\textbf{Question.} A silicon surface under a thin oxide film is held in vacuum at 850 $^\circ$C and loses oxide by $\mathrm{Si+SiO_2\to 2\,SiO}$. Why does the equilibrium SiO pressure contain $\Delta G^\circ/(2RT)$, and why does that pressure limit the rate of uniform oxide loss? Is there a small model in which I can work out both?

\textbf{Answer.} Three states suffice. Take a patch of two equal sites, each of area $s$, holding $n=0,1,2$ SiO molecules next to pure Si and pure SiO$_2$. The rates are:
\begin{itemize}
\item reaction $0\to2$ at $k_+$, and its reverse $2\to0$ at $k_-$;
\item desorption at $d$ per molecule;
\item filling at $a=sJ$ per empty site, where an ideal gas of pressure $p$ and molecular mass $m$ supplies the flux $J=p/\sqrt{2\pi mk_BT}$.
\end{itemize}
Molecules that hit a filled site are reflected.

\textbf{Equilibrium pressure.} The cycle $0\to2\to1\to0$ turns one Si and one SiO$_2$ into two gas molecules. Its forward rates are $k_+,2d,d$ and its reverse rates $2a,a,k_-$. Local detailed balance gives
\begin{equation}
\frac{k_+d^2}{k_-a^2}=e^{-\Delta G/RT},\qquad \Delta G=\Delta G^\circ+2RT\ln\frac{p}{p^\circ},
\end{equation}
with $\Delta G$ per mole of reaction as written, hence per two moles of SiO. Equilibrium means $\Delta G=0$:
\begin{equation}
p_{\rm SiO}=p^\circ e^{-\Delta G^\circ/(2RT)},\qquad sJ_e=xd,\quad x=\sqrt{k_+/k_-},
\end{equation}
where $J_e$ is the flux at $p_{\rm SiO}$. The occupation probabilities are then $P_n\propto 1,2x,x^2$, and the patch emits $2dx/(1+x)$ molecules per unit time.

\textbf{Vacuum.} Now $a=0$. The steady state obeys $P_1=2P_2$ and $k_+P_0=(k_-+2d)P_2$, so the emission rate is
\begin{equation}
\Phi=dP_1+2dP_2=\frac{4dk_+}{3k_++k_-+2d}<\frac{4dx^2}{1+3x^2}.
\end{equation}
The last expression does not exceed the equilibrium emission, because
\begin{equation}
\frac{2dx}{1+x}-\frac{4dx^2}{1+3x^2}=\frac{2dx(1-x)^2}{(1+x)(1+3x^2)}\ge0 .
\end{equation}
Hence $\Phi<2dx=2sJ_e$. Each SiO$_2$ unit yields two SiO, and the patch area is $2s$. With $N_{\rm ox}$ formula units per volume, an oxide covered by such patches thins at
\begin{equation}
v=\frac{\Phi}{4sN_{\rm ox}}<v_{\max}=\frac{p_{\rm SiO}}{2N_{\rm ox}\sqrt{2\pi mk_BT}} .
\end{equation}

\textbf{Numbers.} Take $T=$ 1123.15 K, $p^\circ=$ 100 kPa and $m=$ 44.08 amu. The assumed parameters are $\Delta G^\circ=$ 330 kJ/mol, $N_{\rm ox}=$ 22 nm$^{-3}$, $s=$ 0.1 nm$^2$, $d=$ 10 s$^{-1}$, $k_-=$ 100 s$^{-1}$ and an oxide thickness of 1 nm. Detailed balance fixes $k_+=$ 6.31 s$^{-1}$.

\begin{center}
\begin{tabular}{ll}
$p_{\rm SiO}$ & 2.12 mPa\\
$x$ & 0.251\\
$v$ (three-state model) & 0.206 nm/s\\
$v_{\max}$ & 0.571 nm/s\\
$v/v_{\max}$ & 0.362
\end{tabular}
\end{center}

At the rate $v_{\max}$ the film would last 1.75 s, which is a lower bound on its removal time in this model.

The plot below shows the emission rates of a patch, in units of $d$, against $x$, with $d=$ 10 s$^{-1}$ and $k_-=$ 100 s$^{-1}$ held fixed. The vacuum rate $\Phi$ comes close to the equilibrium emission near $x=1$ but stays below it, and both lie below $2sJ_e$, the emission that corresponds to $v_{\max}$. At the marked $x$ of the example, the lowest curve is at 0.362 of the highest, which is the ratio $v/v_{\max}$ in the table.

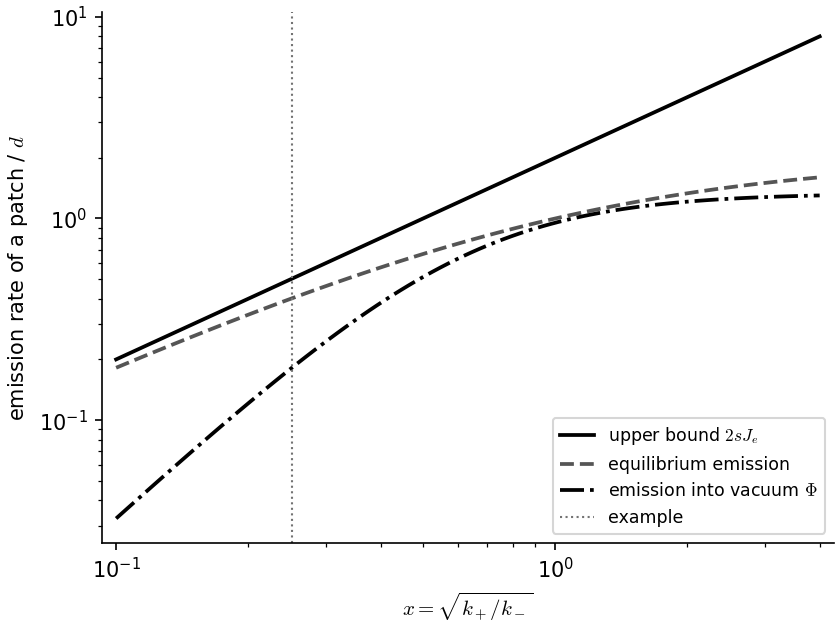

\textbf{Comparison with the general statement.} For any mechanism, equilibrium between the pure solids and ideal SiO gas requires $2\mu_{\rm SiO}=\mu_{\rm Si}+\mu_{\rm SiO_2}$, which gives the same $p_{\rm SiO}$. At equilibrium a flat surface emits as many molecules as it captures, so at most $J_e$ per area. If emission into vacuum does not exceed this equilibrium emission, and the reaction is the sole loss path, then $v\le J_e/(2N_{\rm ox})=v_{\max}$. The general argument takes that condition on the emission as a premise; the three-state model derives it from its rates.